# Coulomb and exchange integrals of the hydrogenic 1s and 2s orbitals

## Definitions and statement of the result

Two electrons move in the field of a fixed point nucleus of charge $Z$. The treatment is nonrelativistic and uses atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in Bohr radii and energies in hartrees (one hartree is 27.211 eV). The Hamiltonian is

$$
H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z}{r},\qquad r_{12}=|\mathbf r_1-\mathbf r_2| . \tag{1}
$$

We take the hydrogenic orbitals for a charge $\zeta>0$, which may differ from $Z$:

$$
\phi_{1s}=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r},\qquad
\phi_{2s}=\sqrt{\frac{\zeta^3}{32\pi}}\;(2-\zeta r)\,e^{-\zeta r/2}. \tag{2}
$$

They are real, orthonormal eigenfunctions of $-\tfrac12\nabla^2-\zeta/r$ with eigenvalues $-\zeta^2/2$ and $-\zeta^2/8$. From them we form two probability densities and one overlap density,

$$
\rho_{1s}=\phi_{1s}^2,\qquad \rho_{2s}=\phi_{2s}^2,\qquad \rho_{\mathrm x}=\phi_{1s}\phi_{2s},
$$

whose integrals over all space are 1, 1 and 0. The Coulomb interaction of two real densities is written

$$
(\rho|\sigma)=\iint\frac{\rho(\mathbf r_1)\,\sigma(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 . \tag{3}
$$

The Coulomb integrals $J$ and the exchange integral $K$ are defined by

$$
J(1s,1s)=(\rho_{1s}|\rho_{1s}),\qquad J(1s,2s)=(\rho_{1s}|\rho_{2s}),\qquad K(1s,2s)=(\rho_{\mathrm x}|\rho_{\mathrm x}).
$$

The result to be derived is

$$
\boxed{\;J(1s,1s)=\frac{5}{8}\,\zeta,\qquad J(1s,2s)=\frac{17}{81}\,\zeta,\qquad K(1s,2s)=\frac{16}{729}\,\zeta\;} \tag{4}
$$

with $\zeta=Z$ for the eigenfunctions of $h$. Per unit of $\zeta$ the three energies are 17.01 eV, 5.711 eV and 0.597 eV.

Two preliminary facts serve both derivations. First, the integrals converge absolutely. Each density is bounded and integrable, and splitting the integration over $\mathbf r_2$ into the regions $r_{12}<1$ and $r_{12}\ge1$ gives

$$
\int\frac{|\sigma(\mathbf r_2)|}{r_{12}}\,d^3r_2\le 2\pi\sup|\sigma|+\int|\sigma|\,d^3r . \tag{5}
$$

The right side does not depend on $\mathbf r_1$, so multiplying by $|\rho(\mathbf r_1)|$ and integrating gives a finite number. By Fubini's theorem the integrations in (3) may then be done in any order.

Second, the dependence on $\zeta$ follows from scaling. Each density has the form $\zeta^3 f(\zeta r)$ with $f$ independent of $\zeta$. Under the substitution $\mathbf x_i=\zeta\mathbf r_i$ the factors $\zeta^3$ are absorbed by the volume elements, and $1/r_{12}$ becomes $\zeta/x_{12}$. Every integral in (4) is therefore $\zeta$ times its value at $\zeta=1$. Both derivations set $\zeta=1$ and start from

$$
\rho_{1s}=\frac{e^{-2r}}{\pi},\qquad
\rho_{2s}=\frac{(2-r)^2e^{-r}}{32\pi},\qquad
\rho_{\mathrm x}=\frac{(2-r)\,e^{-3r/2}}{4\sqrt2\,\pi}. \tag{6}
$$

## First derivation: the potential of a charge cloud

### Reduction to radial integrals

In this route we compute the electrostatic potential of one density and integrate the other density against it. Let $r_<$ and $r_>$ be the smaller and the larger of $r_1$ and $r_2$, and let $\gamma$ be the angle between $\mathbf r_1$ and $\mathbf r_2$. The generating function of the Legendre polynomials gives the multipole expansion

$$
\frac{1}{r_{12}}=\sum_{l=0}^{\infty}\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_l(\cos\gamma). \tag{7}
$$

For $r_1\ne r_2$ the series converges uniformly in $\gamma$, because $|P_l|\le1$ and $r_</r_><1$, and it may be averaged term by term over the directions of $\mathbf r_2$. Orthogonality to $P_0=1$ removes every term with $l\ge1$:

$$
\frac{1}{4\pi}\int\frac{d\Omega_2}{r_{12}}=\frac{1}{r_>}. \tag{8}
$$

The excluded set $r_1=r_2$ has measure zero and does not contribute to (3).

For a spherical density define the radial density $D(r)=4\pi r^2\rho(r)$. By (8) its potential is

$$
V(r)=\frac{Q(r)}{r}+W(r),\qquad Q(r)=\int_0^r D(s)\,ds,\qquad W(r)=\int_r^\infty\frac{D(s)}{s}\,ds . \tag{9}
$$

The charge $Q(r)$ inside radius $r$ acts as if it were at the origin, and each outer shell contributes its charge divided by its own radius. The six-dimensional integral (3) becomes

$$
(\rho|\sigma)=\int_0^\infty V_\rho(r)\,D_\sigma(r)\,dr . \tag{10}
$$

The radial densities belonging to (6) are

$$
D_{1s}=4r^2e^{-2r},\qquad D_{2s}=\frac18\,r^2(2-r)^2e^{-r},\qquad D_{\mathrm x}=\frac{1}{\sqrt2}\,r^2(2-r)\,e^{-3r/2}.
$$

All remaining integrals are cases of one formula, obtained by repeated integration by parts for $a>0$ and integer $n\ge0$:

$$
\int_r^\infty s^ne^{-as}\,ds=\frac{n!}{a^{n+1}}\,e^{-ar}\sum_{j=0}^{n}\frac{(ar)^j}{j!}. \tag{11}
$$

At $r=0$ its right side is $n!/a^{n+1}$.

### The two Coulomb integrals

For the 1s cloud, (11) gives

$$
Q_{1s}=1-(1+2r+2r^2)\,e^{-2r},\qquad W_{1s}=(1+2r)\,e^{-2r}.
$$

In the sum (9) the terms proportional to $re^{-2r}$ cancel, leaving

$$
V_{1s}(r)=\frac1r-\left(1+\frac1r\right)e^{-2r}. \tag{12}
$$

This potential tends to 1 at the origin and approaches the point-charge potential $1/r$ from below at large $r$. Integrating a second 1s cloud against it gives

$$
\begin{aligned}
J(1s,1s)&=4\int_0^\infty re^{-2r}\,dr-4\int_0^\infty(r+r^2)\,e^{-4r}\,dr\\
&=1-4\left(\frac1{16}+\frac{2}{64}\right)=\frac58 .
\end{aligned}
$$

The same potential serves for the 2s cloud. With $r(2-r)^2=4r-4r^2+r^3$ and $(r+r^2)(2-r)^2=4r-3r^3+r^4$,

$$
\begin{aligned}
J(1s,2s)&=\frac18\int_0^\infty(4r-4r^2+r^3)\,e^{-r}\,dr-\frac18\int_0^\infty(4r-3r^3+r^4)\,e^{-3r}\,dr\\
&=\frac18\,(4-8+6)-\frac18\left(\frac49-\frac{18}{81}+\frac{24}{243}\right)\\
&=\frac14-\frac{13}{324}=\frac{17}{81}.
\end{aligned}
$$

The first term, $1/4$, is the mean of $1/r$ in the 2s orbital. It is the repulsion that the 2s electron would feel if the whole 1s charge sat at the nucleus. The second term is the reduction caused by the penetration of the 2s electron into the 1s cloud.

### The exchange integral

Equations (9) and (10) are linear in each density and do not require it to be positive, so they apply to $\rho_{\mathrm x}$, which changes sign at $r=2$. Since the derivative of $\tfrac23r^3e^{-3r/2}$ is $r^2(2-r)e^{-3r/2}$, the enclosed charge is

$$
Q_{\mathrm x}=\frac{1}{\sqrt2}\,\frac23\,r^3e^{-3r/2}.
$$

It vanishes as $r\to\infty$, as the orthogonality of the two orbitals requires. For the outer shells, (11) gives

$$
W_{\mathrm x}=\frac1{\sqrt2}\int_r^\infty(2s-s^2)\,e^{-3s/2}\,ds=\frac1{\sqrt2}\left(\frac{8}{27}+\frac49\,r-\frac23\,r^2\right)e^{-3r/2}.
$$

The quadratic term cancels against $Q_{\mathrm x}/r$, so that

$$
V_{\mathrm x}(r)=\frac{2\sqrt2}{27}\,(2+3r)\,e^{-3r/2}. \tag{13}
$$

Because the overlap density carries no net charge, this potential has no $1/r$ tail. With $(2-r)(2+3r)=4+4r-3r^2$, equation (10) yields

$$
\begin{aligned}
K(1s,2s)&=\frac{2}{27}\int_0^\infty(4r^2+4r^3-3r^4)\,e^{-3r}\,dr\\
&=\frac2{27}\left(\frac{8}{27}+\frac{24}{81}-\frac{72}{243}\right)=\frac{16}{729}.
\end{aligned}
$$

Restoring the factor $\zeta$ in the three integrals gives (4).

## Second derivation: form factors in momentum space

### The interaction as a single integral over wave number

This route uses the fact that $1/r_{12}$ depends on the difference $\mathbf r_1-\mathbf r_2$, which makes the inner integral of (3) a convolution. Define the form factor of a density as its Fourier transform,

$$
F(\mathbf k)=\int\rho(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\frac{4\pi}{k}\int_0^\infty r\rho(r)\sin kr\,dr , \tag{14}
$$

where the second form holds for a spherical density. In that case $F$ is real and depends on $k=|\mathbf k|$ alone. With this convention the inverse transform carries the factor $(2\pi)^{-3}$.

The function $1/r$ is not integrable over all space, so we first replace it by $e^{-\mu r}/r$ with $\mu>0$. For any $a>0$, equation (14) gives

$$
\int\frac{e^{-ar}}{r}\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\frac{4\pi}{k}\,\operatorname{Im}\frac{1}{a-ik}=\frac{4\pi}{k^2+a^2}. \tag{15}
$$

Let $(\rho|\sigma)_\mu$ denote (3) with the screened kernel $e^{-\mu r_{12}}/r_{12}$. The densities, being bounded and integrable, are square integrable. The convolution of $\sigma$ with the integrable screened kernel is then square integrable too, and by the convolution theorem its transform is $4\pi F_\sigma/(k^2+\mu^2)$. Parseval's theorem gives

$$
(\rho|\sigma)_\mu=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi\,F_\rho^*F_\sigma}{k^2+\mu^2}
=\frac2\pi\int_0^\infty\frac{k^2}{k^2+\mu^2}\,F_\rho(k)F_\sigma(k)\,dk . \tag{16}
$$

Now let $\mu\to0$. On the left the integrand is bounded in magnitude by $|\rho\sigma|/r_{12}$, which is integrable by (5). On the right it is bounded by $|F_\rho F_\sigma|$, which is integrable because the form factors found below are bounded and fall off as $k^{-4}$. Dominated convergence applies on both sides, and

$$
(\rho|\sigma)=\frac2\pi\int_0^\infty F_\rho(k)\,F_\sigma(k)\,dk . \tag{17}
$$

The factor $k^2$ of the volume element has cancelled the $1/k^2$ of the Coulomb kernel.

### The three form factors

Applying $-\partial/\partial a$ to (15) multiplies the function being transformed by $r$. Three successive applications give the transform pairs

$$
e^{-ar}\;\to\;\frac{8\pi a}{(k^2+a^2)^2},\qquad
re^{-ar}\;\to\;\frac{8\pi(3a^2-k^2)}{(k^2+a^2)^3},\qquad
r^2e^{-ar}\;\to\;\frac{96\pi a\,(a^2-k^2)}{(k^2+a^2)^4}.
$$

The densities (6) are combinations of these functions with $a=2$, $a=1$ and $a=3/2$, respectively. Hence

$$
F_{1s}=\frac{16}{(k^2+4)^2}, \tag{18}
$$

$$
F_{2s}=\frac{1}{(k^2+1)^2}-\frac{3-k^2}{(k^2+1)^3}+\frac{3(1-k^2)}{(k^2+1)^4}
=\frac{(1-k^2)(1-2k^2)}{(k^2+1)^4}, \tag{19}
$$

$$
F_{\mathrm x}=\frac{1}{4\sqrt2}\left[\frac{24}{(k^2+\frac94)^2}-\frac{54-8k^2}{(k^2+\frac94)^3}\right]
=\frac{4\sqrt2\,k^2}{(k^2+\frac94)^3}. \tag{20}
$$

At $k=0$ they equal 1, 1 and 0, the total charges of the three densities.

### Evaluation

The substitution $k=a\tan\theta$ turns the required integrals into Euler's beta function $B(p,q)=\Gamma(p)\Gamma(q)/\Gamma(p+q)$. For integers $n>m\ge0$,

$$
\frac2\pi\int_0^\infty\frac{k^{2m}\,dk}{(k^2+a^2)^n}=\frac{a^{2m+1-2n}}{\pi}\,B\!\left(m+\tfrac12,\;n-m-\tfrac12\right). \tag{21}
$$

For $m=0$ and $n=1,2,3,4$ the right side takes the values

$$
\frac1a,\qquad\frac{1}{2a^3},\qquad\frac{3}{8a^5},\qquad\frac{5}{16a^7}. \tag{22}
$$

The square of (18) needs the last of these with $a=2$:

$$
J(1s,1s)=16^2\cdot\frac{5}{16\cdot2^7}=\frac58 .
$$

The square of (20) needs $m=2$, $n=6$ and $a=3/2$. With $B(\tfrac52,\tfrac72)=3\pi/256$,

$$
K(1s,2s)=32\left(\frac23\right)^7\frac{3}{256}=\frac{16}{729}.
$$

The product of (18) and (19) contains two different denominators, and we separate them by partial fractions. In terms of $w=k^2+1$,

$$
F_{1s}F_{2s}=\frac{16\,N(w)}{w^4(w+3)^2},\qquad N(w)=6-7w+2w^2 .
$$

The principal parts at the poles $w=0$ and $w=-3$ follow from the Taylor expansions

$$
\frac{N(w)}{(w+3)^2}=\frac{54-99w+78w^2-41w^3+\cdots}{81},\qquad
\frac{N(w)}{w^4}=\frac{45+41(w+3)+\cdots}{81}.
$$

A rational function that vanishes at infinity is the sum of its principal parts, so

$$
F_{1s}F_{2s}=\frac{16}{81}\left[\frac{54}{w^4}-\frac{99}{w^3}+\frac{78}{w^2}-\frac{41}{w}+\frac{45}{(w+3)^2}+\frac{41}{w+3}\right].
$$

We integrate the first four terms by (22) with $a=1$, and the last two, in which $w+3=k^2+4$, with $a=2$:

$$
J(1s,2s)=\frac{16}{81}\left[\frac{135}{8}-\frac{297}{8}+39-41+\frac{45}{16}+\frac{41}{2}\right]
=\frac{16}{81}\cdot\frac{17}{16}=\frac{17}{81}.
$$

Restoring the factor $\zeta$ gives (4) again.

## Energies of the two-electron ion

### The configuration 1s²

Take the spatial function $\phi_{1s}(\mathbf r_1)\phi_{1s}(\mathbf r_2)$, multiplied by the spin singlet to make the whole state antisymmetric. Since $|\nabla\phi_{1s}|=\zeta\phi_{1s}$, each electron has the mean kinetic energy $\zeta^2/2$. The mean of $1/r$ is $4\zeta^3\int_0^\infty re^{-2\zeta r}dr=\zeta$, and the mean repulsion is $J(1s,1s)$. The expectation value of (1) is therefore

$$
E(\zeta)=\zeta^2-2Z\zeta+\frac58\,\zeta . \tag{23}
$$

For $\zeta=Z$ the product is the ground state of $h(1)+h(2)$, and (23) is the energy to first order in the repulsion:

$$
E^{(1)}(1s^2)=-Z^2+\frac58\,Z . \tag{24}
$$

If instead $\zeta$ is left free, completing the square gives

$$
E(\zeta)=\left(\zeta-Z+\frac5{16}\right)^2-\left(Z-\frac5{16}\right)^2 .
$$

For $Z>5/16$ the minimum lies at a positive orbital charge:

$$
\zeta_*=Z-\frac5{16},\qquad E(\zeta_*)=-\left(Z-\frac5{16}\right)^2=-Z^2+\frac58\,Z-\frac{25}{256}. \tag{25}
$$

Within this family of functions each electron screens $5/16$ of a unit of nuclear charge from the other. The gain over (24) is the last term of (25), which is independent of $Z$.

### The configuration 1s2s

With $\zeta=Z$, the normalized spatial functions are

$$
\Psi_\pm=\frac{1}{\sqrt2}\left[\phi_{1s}(\mathbf r_1)\phi_{2s}(\mathbf r_2)\pm\phi_{2s}(\mathbf r_1)\phi_{1s}(\mathbf r_2)\right],
$$

the upper sign going with the spin singlet and the lower with the triplet. Both have the unperturbed energy $-5Z^2/8$, as do the 1s2p states. The repulsion commutes with the total orbital angular momentum and with the exchange of the two positions, so it couples $\Psi_+$ and $\Psi_-$ neither to each other nor to the 1s2p states. The first-order shifts are thus the diagonal elements. In $\Psi_\pm^2$ the two squared terms together contribute $J(1s,2s)$, and the cross term $\pm\rho_{\mathrm x}(\mathbf r_1)\rho_{\mathrm x}(\mathbf r_2)$ contributes $\pm K(1s,2s)$:

$$
E^{(1)}_\pm(1s2s)=-\frac58\,Z^2+\left(\frac{17}{81}\pm\frac{16}{729}\right)Z . \tag{26}
$$

To this order the triplet lies below the singlet by twice the exchange integral $K(1s,2s)$.

### The hydride ion

By the Hunziker–van Winter–Zhislin theorem, the continuous spectrum of (1) begins at the ground-state energy of the one-electron ion,

$$
E_{\mathrm{th}}=-\frac{Z^2}{2}.
$$

By the variational principle, a normalized state whose mean energy is below $E_{\mathrm{th}}$ proves that a bound state exists. The first-order energy (24) meets this condition for $Z>5/4$. The scaled energy (25) meets it when $Z-5/16>Z/\sqrt2$, that is, for

$$
Z>\frac{5}{16}\left(2+\sqrt2\right),
$$

a limit equal to 1.067. For Li⁺, with $Z=3$, equation (25) gives -7.223 hartree against a threshold of -4.5 hartree, which proves binding. For H⁻, with $Z=1$, neither condition is met. The table lists the estimates for this ion, whose threshold is $-1/2$ hartree.

| State of H⁻ | Equation | $E$ (hartree) | $E-E_{\mathrm{th}}$ (eV) |
|---|---|---|---|
| 1s², first order | (24) | -0.3750 | 3.40 |
| 1s², $\zeta=11/16$ | (25) | -0.4727 | 0.744 |
| 1s2s singlet, first order | (26) | -0.3932 | 2.91 |
| 1s2s triplet, first order | (26) | -0.4371 | 1.71 |

All four lie above the threshold. In the first row the second electron gains $1/2$ hartree from its orbital energy and pays $5/8$ hartree in repulsion, a deficit of $1/8$. Scaling recovers 0.0977 hartree and leaves a deficit of 0.0273 hartree.

An upper bound that lies above the threshold does not decide whether the ion is bound, but the integrals already obtained suffice to decide it. Let $\chi_a$ and $\chi_b$ be normalized 1s orbitals with charges $a$ and $b$, and take the singlet with the spatial function $\chi_a(\mathbf r_1)\chi_b(\mathbf r_2)+\chi_b(\mathbf r_1)\chi_a(\mathbf r_2)$. By (11), the overlap and the mixed one-electron element are

$$
S=\frac{8(ab)^{3/2}}{(a+b)^3},\qquad \langle\chi_a|h|\chi_b\rangle=\frac S2\left[ab-Z(a+b)\right].
$$

The potential (12), scaled to the charge $a$, is $1/r-(a+1/r)e^{-2ar}$. Integrating $\chi_b^2$ against it gives

$$
(\chi_a^2|\chi_b^2)=b-\frac{b^3(2a+b)}{(a+b)^3}=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3}.
$$

The product $\chi_a\chi_b$ is $S$ times a normalized 1s density of charge parameter $(a+b)/2$, so by (4) its exchange integral is $5S^2(a+b)/16$. Collecting the direct and the cross terms, and dividing by the squared norm $2(1+S^2)$, we find

$$
E(a,b)=\frac{E_{\mathrm d}+S^2E_{\mathrm c}}{1+S^2}, \tag{27}
$$

$$
E_{\mathrm d}=\frac{a^2+b^2}{2}-Z(a+b)+(\chi_a^2|\chi_b^2),\qquad
E_{\mathrm c}=ab-Z(a+b)+\frac5{16}\,(a+b).
$$

For $a=b=\zeta$ this reduces to (23). For $Z=1$ and the assumed trial charges $a$ = 1 and $b$ = 0.25, the overlap is 0.512, and $E_{\mathrm d}$ and $E_{\mathrm c}$ are -0.48675 and -0.60938 hartree. Equation (27) then gives -0.5122 hartree, which is 0.33 eV below the threshold. The Hamiltonian (1) therefore binds H⁻ by at least that amount. The failure of (24) and (25) to bind it is a property of the trial function, which places both electrons in the same exponential orbital.

Giving the two electrons different charges in (27) is what brings the energy below the threshold, as the plot of $E(a,b)$ against $b$ at $Z=1$ and $a$ = 1 shows. At $b=1$ the two orbitals coincide and the energy is the first-order value of -0.3750 hartree. As $b$ decreases and the second orbital spreads out, the curve passes below the best common-charge energy (25), dips under $E_{\mathrm{th}}$ in a shallow minimum near the trial charge $b$ = 0.25, and returns to the threshold as $b\to0$, where the second electron is removed.

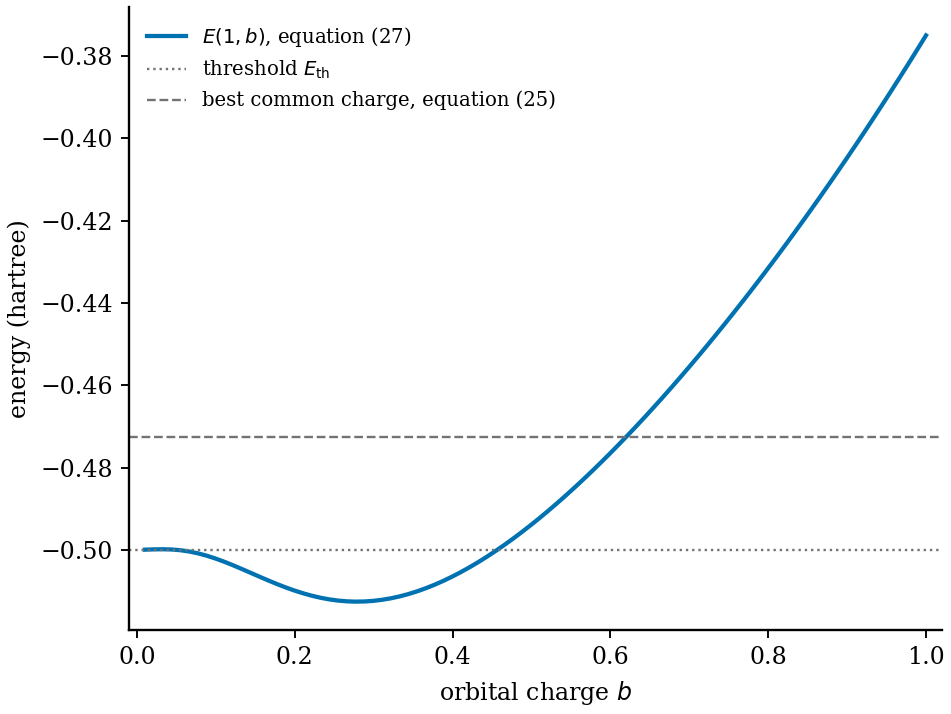

## What each route assumes

**Premises common to both.** The interaction is $1/r_{12}$, and the orbitals are those of (2), with one common charge $\zeta$. The common charge makes each integral proportional to $\zeta$, and it also makes the orbitals orthogonal. For a 1s orbital of charge $a$ and a 2s orbital of charge $b$, the overlap is proportional to

$$
\int_0^\infty r^2(2-br)\,e^{-(a+b/2)r}\,dr=\frac{4(a-b)}{(a+b/2)^4},
$$

which vanishes if and only if $a=b$. Both routes also rely on the absolute convergence shown in (5), the first to order the integrations and the second to remove the screening.

**The cloud potential.** The first route uses the particular form of the Coulomb kernel through the Legendre expansion (7), and it uses the spherical symmetry of the source density to discard the terms with $l\ge1$. Term-by-term averaging is justified by uniform convergence for $r_1\ne r_2$. The closed forms (12) and (13) arise because each density is a polynomial times an exponential. No screening and no Fourier transform enter. Since $1/r_>$ does not exceed either $1/r_1$ or $1/r_2$, this route also shows that the Coulomb integral of two normalized spherical probability densities cannot exceed the mean of $1/r$ in either of them. Here the bounds read $5/8<1$ and $17/81<1/4$.

**The form factors.** The second route uses the translation invariance of the kernel, the square integrability of the densities, and the limit $\mu\to0$ under the integral sign. It needs neither the multipole expansion nor a division of space into $r_1<r_2$ and $r_1>r_2$. Spherical symmetry enters when (14) and (16) are reduced to one-dimensional integrals, and the polynomial-times-exponential form of the densities makes the form factors rational. With $\rho=\sigma$ the integrand of (17) is a square, so this route shows before any integration that $K(1s,2s)>0$, although $\rho_{\mathrm x}$ takes both signs. Beyond the densities (6), the scaling law and the bound (5), the two routes share no intermediate result.

**The passage to energies.** The integrals (4) involve no approximation once the orbitals are given, while the energies require a further premise. Rescaling the coordinates by $Z$ turns (1) into $Z^2$ times a Hamiltonian with unit nuclear charge and the repulsion $1/(Zr_{12})$. Equations (24) and (26) are thus the first two terms of perturbation series in $1/Z$ about isolated levels, and for H⁻ the expansion parameter equals 1. Equations (23), (24) and (27), and for $Z>5/16$ equation (25), are also expectation values of (1) in normalized antisymmetric states. By the variational principle they are upper bounds on the bottom of the spectrum of (1).